# Getting a magnetisation loss from a spin-wave curve

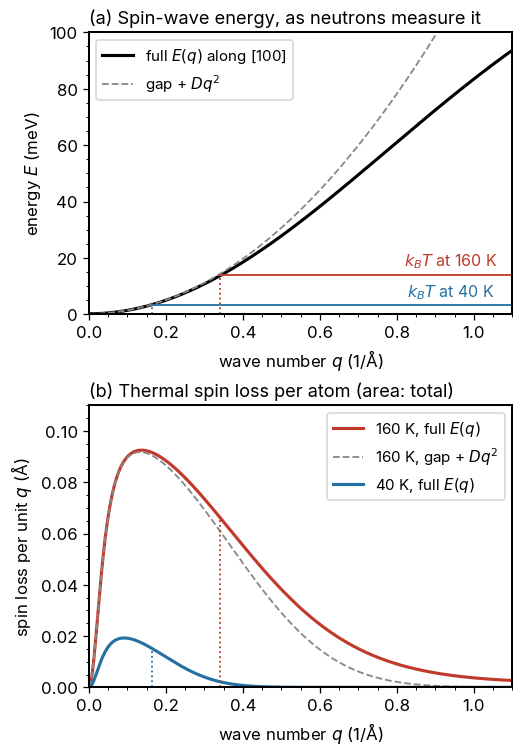

**Question:** Neutron scattering gives me spin-wave energies, while a magnetometer gives me magnetisation. How do I get from one to the other at 160 K? And can I use just the simple $Dq^2$ fit?

**Reply:** Count spin waves. In a ferromagnet like this one, each excited wave lowers the total spin by one unit of $\hbar$. Panel (a) gives the energy $E$ a wave costs at wave number $q$; panel (b) combines how strongly heat excites the waves with how many there are near each $q$. The area under a curve in (b) is therefore the spin lost per atom.

Draw boxes between the labelled ticks. Each is worth

$$0.2\ \text{Å}^{-1}\times 0.02\ \text{Å}=0.004.$$

I count about ten under the solid red curve, so the loss is about 0.04. The full spin here is 1.5 per atom, and

$$0.04/1.5\approx 2.7\%.$$

That is the drop from its zero-temperature value that the magnetometer should show.

Now for your fit, which keeps only the small energy gap at $q=0$ and the stiffness term $Dq^2$. In (a) it follows the full curve closely up to the red dotted line, where $E=k_BT$ ($k_B$ is Boltzmann's constant, $T$ the temperature). Follow that line down into (b) and count the red boxes to its right. Those waves cost more than $k_BT$, yet their share is far from negligible: each is weakly excited, but the number of waves per step in $q$ grows as $q^2$.

That is also where the fit fails most. The sliver between solid red and dashed grey covers about one and a half boxes, or 0.006. The fit would thus predict a drop of $0.034/1.5\approx 2.3\%$.

So decide by your magnetometer: if it can tell 2.3% from 2.7%, use the full curve.

These curves are calculated for a model body-centred cubic magnet whose spin waves ignore one another. In a real sample, a mismatch beyond your counting error could point to interactions between them, or to other sources of spin loss.

Time and hardware: the run behind this took 0.97 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
